1. Premises and definitions

A volume V holds a gas together with thermal radiation. We determine how pressure, temperature and volume change together when this mixture is compressed or expanded adiabatically. Boltzmann's constant is k, the reduced Planck constant is ħ and the speed of light is c. The premises are the following.

(P1) The gas is classical and ideal. It consists of N particles, all species counted together, and the number of each species is fixed, so that no ionisation, recombination or other reaction takes place during the change. Its heat capacity at constant volume is independent of temperature and is written Nk/(γ − 1), with a constant γ > 1. With n = N/V, and with the constant rest energy left out,

P_gas = nkT,   U_gas = NkT/(γ − 1).   (1)

The enthalpy of the gas is then γNkT/(γ − 1), so γ is the ratio of the heat capacities at constant pressure and constant volume for the gas alone.

(P2) The radiation is an ideal gas of photons with two polarisations, zero chemical potential and angular frequency ω = cq at wave number q. The volume is large enough for the sum over modes to be replaced by an integral. Energies are measured from the vacuum.

(P3) Gas and radiation share one temperature T at every stage. No interaction energy is counted, so their energies, entropies and pressures add.

(P4) The change is reversible, the work done on the mixture is −P dV, and neither heat nor radiation crosses the boundary. The total entropy S is therefore constant.

The three adiabatic exponents are defined by

Γ₁ = −(∂ ln P/∂ ln V)_S,
Γ₂/(Γ₂ − 1) = (∂ ln P/∂ ln T)_S,
Γ₃ − 1 = −(∂ ln T/∂ ln V)_S.   (2)

Since N is fixed, d ln n = −d ln V, and Γ₁ and Γ₃ − 1 are also the logarithmic derivatives of P and T with respect to the density. Along one adiabat the chain rule gives d ln P/d ln T = (d ln P/d ln V)/(d ln T/d ln V), that is

Γ₂/(Γ₂ − 1) = Γ₁/(Γ₃ − 1).   (3)

It is thus enough to find two of the exponents.

2. Thermodynamic functions of the radiation

The number of modes with wave number between q and q + dq is 2 × V × 4πq² dq/(2π)³, which equals Vω² dω/(π²c³). A mode holds j = 0, 1, 2, … photons with energy jħω. With x = ħω/(kT), its partition function is the geometric series Σ exp(−jx) = 1/(1 − exp(−x)). The modes are independent, so their free energies add:

F_rad = [V(kT)⁴/(π²ħ³c³)] ∫₀^∞ x² ln(1 − exp(−x)) dx.

Expand the logarithm as −Σ exp(−jx)/j, with j running from 1. All terms have the same sign, so the series may be integrated term by term. Each term contains ∫₀^∞ x² exp(−jx) dx = 2/j³, and the integral is −2Σ 1/j⁴ = −2ζ(4) = −π⁴/45, where ζ is the Riemann zeta function. Hence

F_rad = −aVT⁴/3,   a = π²k⁴/(15ħ³c³).   (4)

The relations P = −(∂F/∂V)_T, S = −(∂F/∂T)_V and U = F + TS now give

P_rad = aT⁴/3,   S_rad = 4aVT³/3,   U_rad = aVT⁴.   (5)

The mean occupation of a mode is 1/(exp(x) − 1). The same expansion gives ∫₀^∞ x² dx/(exp(x) − 1) = 2ζ(3), so the number density of photons is

n_ph = [2ζ(3)/π²] (kT/(ħc))³.   (6)

3. Equation of state of the mixture

By (P3), equations (1) and (5) add to

P = NkT/V + aT⁴/3,   U = NkT/(γ − 1) + aVT⁴.   (7)

Define the gas fraction of the pressure, β, and the ratio of the two pressures, y:

β = P_gas/P,   y = P_rad/P_gas = (1 − β)/β = aVT³/(3Nk).   (8)

With both components present, 0 < β < 1. The definition of β allows two replacements:

NkT = βPV,   aVT⁴ = 3(1 − β)PV.   (9)

Because β depends on the state, we differentiate (7) with T and V as the independent variables first and insert (9) afterwards.

The gas pressure is proportional to T/V and the radiation pressure to T⁴. Therefore

dP = P_gas (d ln T − d ln V) + 4P_rad d ln T.

Divide by P and use β + 4(1 − β) = 4 − 3β:

d ln P = (4 − 3β) d ln T − β d ln V.   (10)

The energy of the gas does not depend on V, whereas that of the radiation is proportional to V. Thus

dU = [NkT/(γ − 1) + 4aVT⁴] d ln T + aVT⁴ d ln V,

and with (9)

dU = PV {[β/(γ − 1) + 12(1 − β)] d ln T + 3(1 − β) d ln V}.   (11)

Equations (10) and (11) hold for any infinitesimal change between equilibrium states, adiabatic or not.

4. The adiabatic condition and the three exponents

For a reversible change, T dS = dU + P dV. The term P dV = PV d ln V raises the coefficient of d ln V in (11) from 3(1 − β) to 4 − 3β. With the abbreviation

D = β + 12(γ − 1)(1 − β),   (12)

which is positive because γ > 1, we obtain

T dS = PV {[D/(γ − 1)] d ln T + (4 − 3β) d ln V}.   (13)

The factor 4 − 3β occurs in both (10) and (13), as the Maxwell relation (∂S/∂V)_T = (∂P/∂T)_V requires: both sides equal (4 − 3β)P/T.

Temperature and volume. By (P4), dS = 0, so the expression in braces in (13) vanishes. Solving for −d ln T/d ln V and comparing with (2) gives

Γ₃ − 1 = (γ − 1)(4 − 3β)/D.   (14)

Every factor is positive, so adiabatic compression heats the mixture.

Pressure and volume. Insert d ln T = −(Γ₃ − 1) d ln V in (10):

d ln P = −[β + (4 − 3β)(Γ₃ − 1)] d ln V.

By (2) the square bracket is Γ₁. Its first term is the response of the pressure at fixed temperature, which comes from the gas; its second term is the additional response caused by the change of temperature. Substituting (14) and (12) gives the first main result,

Γ₁ = β + (4 − 3β)²(γ − 1)/[β + 12(γ − 1)(1 − β)].   (15)

Solving the same bracket for Γ₃ − 1 gives the second,

Γ₃ − 1 = (Γ₁ − β)/(4 − 3β).   (16)

Pressure and temperature. Equation (3) rearranges to Γ₂ − 1 = (Γ₃ − 1)/[Γ₁ − (Γ₃ − 1)]. By (16) the denominator is β + 3(1 − β)(Γ₃ − 1). By (14) this is E/D, where

E = βD + 3(γ − 1)(1 − β)(4 − 3β) = β² + 3(γ − 1)(1 − β)(4 + β).

The last form follows from 12β + 3(4 − 3β) = 3(4 + β), and it shows that E is positive. The factor D cancels in the quotient, leaving

Γ₂ = 1 + (γ − 1)(4 − 3β)/[β² + 3(γ − 1)(1 − β)(4 + β)].   (17)

Equations (14) to (17) hold under (P1) to (P4) for any ratio of gas pressure to radiation pressure.

5. Relation to the heat capacities

Setting dV = 0 in (13) gives the heat capacity of the mixture at constant volume,

C_V = T(∂S/∂T)_V = (PV/T) D/(γ − 1).   (18)

At constant pressure, (10) requires d ln V = [(4 − 3β)/β] d ln T. Inserting this in (13) gives

C_P = (PV/T) [D/(γ − 1) + (4 − 3β)²/β].

Division by (18) and comparison with (15) yield

C_P/C_V = 1 + (γ − 1)(4 − 3β)²/(βD) = Γ₁/β.   (19)

Hence Γ₁ is smaller than the heat capacity ratio of the mixture whenever radiation is present.

6. The limits and the passage between them

Without radiation, β = 1 and D = E = 1. Equations (14), (15) and (17) then give Γ₁ = Γ₂ = Γ₃ = γ.

For β → 0, both D and E tend to 12(γ − 1). Then Γ₁ → 16/12, while Γ₂ − 1 and Γ₃ − 1 both tend to 4/12. All three exponents tend to 4/3, whatever the value of γ. This agrees with (5): radiation alone keeps VT³ constant on an adiabat, so that P, being proportional to T⁴, varies as V^(−4/3). By (19), C_P/C_V grows without bound in the same limit, although Γ₁ stays finite.

To describe the passage between the limits, subtract 4/3 from each exponent. From (14),

Γ₃ − 4/3 = [3(γ − 1)(4 − 3β) − D]/(3D).

The numerator reduces to 3(γ − 1)β − β = β(3γ − 4). For Γ₁, use (16) together with the identity β + (4 − 3β)/3 = 4/3, which gives Γ₁ − 4/3 = (4 − 3β)(Γ₃ − 4/3). From (17),

Γ₂ − 4/3 = [3(γ − 1)(4 − 3β) − E]/(3E),

and since (1 − β)(4 + β) = 4 − 3β − β², this numerator reduces to β²(3γ − 4). Collecting the three results,

Γ₁ − 4/3 = (γ − 4/3) β(4 − 3β)/D,
Γ₂ − 4/3 = (γ − 4/3) β²/E,
Γ₃ − 4/3 = (γ − 4/3) β/D.   (20)

Each exponent therefore lies on the same side of 4/3 as γ does. If γ = 4/3, all three equal 4/3 at every β.

The last line of (20) can be read as a weighted mean. The heat capacity of the gas alone is Nk/(γ − 1) = (PV/T)β/(γ − 1). By (18) its share of C_V is

w = β/D = 1/[1 + 12(γ − 1)y],

and so

Γ₃ = wγ + (1 − w)(4/3).   (21)

Thus Γ₃ is the mean of γ and 4/3, weighted with the heat capacities of gas and radiation at constant volume. It is halfway between them when these heat capacities are equal, at y = 1/[12(γ − 1)].

7. The monatomic gas

Non-relativistic particles with translational energy alone have the mean energy 3kT/2 each, by equipartition, so γ = 5/3. Then D = 8 − 7β and E = 8 − 6β − β², and (20) becomes

Γ₁ = 4/3 + β(4 − 3β)/[3(8 − 7β)],
Γ₂ = 4/3 + β²/[3(8 − 6β − β²)],
Γ₃ = 4/3 + β/[3(8 − 7β)].   (22)

The derivatives with respect to β are

dΓ₁/dβ = [5 + 6(1 − β) + 21(1 − β)²]/[3(8 − 7β)²],
dΓ₂/dβ = 2β(8 − 3β)/[3(8 − 6β − β²)²],
dΓ₃/dβ = 8/[3(8 − 7β)²].

All three are positive for 0 < β < 1. The exponents therefore fall monotonically from 5/3 to 4/3 as nkT goes from far above aT⁴/3 to far below it.

Setting each exponent equal to the middle value 3/2 gives 6β² − 15β + 8 = 0 for Γ₁, 3β² + 6β − 8 = 0 for Γ₂, and 9β = 8 for Γ₃. The roots between 0 and 1 are 0.771, 0.915 and 8/9 respectively. Each exceeds 1/2, so more than half of the fall is already complete when the two pressures are equal.

The plot below shows the three exponents (22) against β for γ = 5/3. They meet at 4/3 for radiation alone and at 5/3 for the gas alone; in between, Γ₁ > Γ₃ > Γ₂, and the curves are steepest near β = 1, where a little radiation lowers them markedly. At equal pressures, β = 1/2, they have already fallen to Γ₁ = 1.43, Γ₃ = 1.37 and Γ₂ = 1.35.

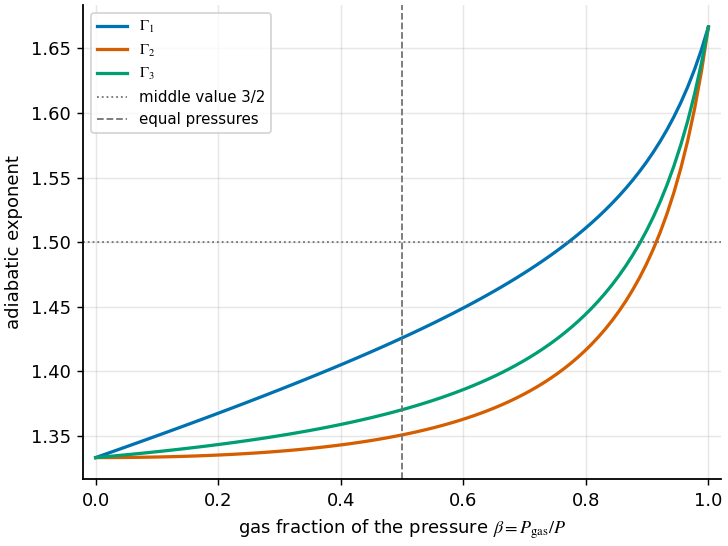

For small β, the leading terms of (22) are

Γ₁ − 4/3 ≈ β/6,   Γ₂ − 4/3 ≈ β²/24,   Γ₃ − 4/3 ≈ β/24.   (23)

8. Finite changes

The exponents are local slopes, and β can change along an adiabat. To follow a finite change we use the entropy itself. For the gas, (1) gives dS_gas = Nk [d ln T/(γ − 1) + d ln V]. Integrate this and add S_rad, which by (5) and (8) equals 4Nky:

S/(Nk) = (ln T)/(γ − 1) + ln V + 4y + constant.

By (8), ln V = ln y − 3 ln T + constant. Two states (T, y) and (T′, y′) of equal entropy therefore obey

4(y′ − y) + ln(y′/y) = [(3γ − 4)/(γ − 1)] ln(T′/T).   (24)

The left side increases with y′. For γ > 4/3, adiabatic heating thus raises y and lowers β. For γ = 4/3, β stays constant.

9. Numerical illustration: electron–proton plasma before cosmic recombination

Take a model plasma of electrons and protons in equilibrium with radiation at T = 4000 K. We assume that it is fully ionised and stays so, as (P1) requires, and we assume η = 6 × 10⁻¹⁰ protons per photon. The results below are those of this model of fixed composition.

Equation (6) gives n_ph = 1.30 × 10¹⁸ m⁻³. Charge neutrality makes the electron and proton densities equal, n_e = n_p = ηn_ph = 7.79 × 10⁸ m⁻³. Both species contribute to the pressure, so n = 2ηn_ph = 1.56 × 10⁹ m⁻³.

Three ratios measure degeneracy, relativistic motion and Coulomb coupling. Let m_e be the electron mass, e the elementary charge, ε₀ the vacuum permittivity and λ = (2πħ²/(m_e kT))^(1/2) the thermal wavelength of the electrons. Then

n_e λ³ = 1.3 × 10⁻¹⁸,
kT/(m_e c²) = 6.7 × 10⁻⁷,
e² n^(1/3)/(4πε₀kT) = 4.8 × 10⁻⁶.

All three are small compared with 1, and the first two are smaller still for the heavier protons. We accordingly use the classical ideal gas with γ = 5/3.

With a = 7.566 × 10⁻¹⁶ J m⁻³ K⁻⁴, the two pressures are

P_gas = nkT = 8.60 × 10⁻¹¹ Pa,   P_rad = aT⁴/3 = 0.0646 Pa.

They would be equal at the particle density aT³/(3k) = 1.17 × 10¹⁸ m⁻³. By (4) and (6), the temperature cancels from their ratio at given η:

1/y = 2ηn_ph kT/(aT⁴/3) = 2ηζ(3)/ζ(4).

Hence y = 7.50 × 10⁸ and β = 1/(1 + y) = 1.33 × 10⁻⁹. Equations (22) give

Γ₁ = 4/3 + 2.22 × 10⁻¹⁰,
Γ₂ = 4/3 + 7.40 × 10⁻²⁰,
Γ₃ = 4/3 + 5.55 × 10⁻¹¹,

in agreement with the leading terms (23). The particles carry the share w = 1.67 × 10⁻¹⁰ of the heat capacity C_V, which by (21) is the fraction of the interval from 4/3 to 5/3 that remains in Γ₃.

Finally, compress this plasma adiabatically to half its volume, and write δ = y′ − y. By (8), y′/y = (T′/T)³/2, so T′/T = [2(1 + δ/y)]^(1/3). For γ = 5/3 the factor on the right of (24) is 3/2, and that equation becomes

4δ + (1/2) ln(1 + δ/y) = (1/2) ln 2.

Its root is δ = 0.0866, which gives T′ = 5040 K. To first order in δ/y, this exceeds the value 2^(1/3)T for radiation alone by the fraction δ/(3y) = 3.85 × 10⁻¹¹, in agreement with the fraction (Γ₃ − 4/3) ln 2 predicted by the local exponent. The same particles without radiation would reach 2^(2/3)T = 6350 K. The model plasma thus responds to compression with the exponent 4/3 of the radiation, apart from the small excesses calculated above, although its particles by themselves have γ = 5/3.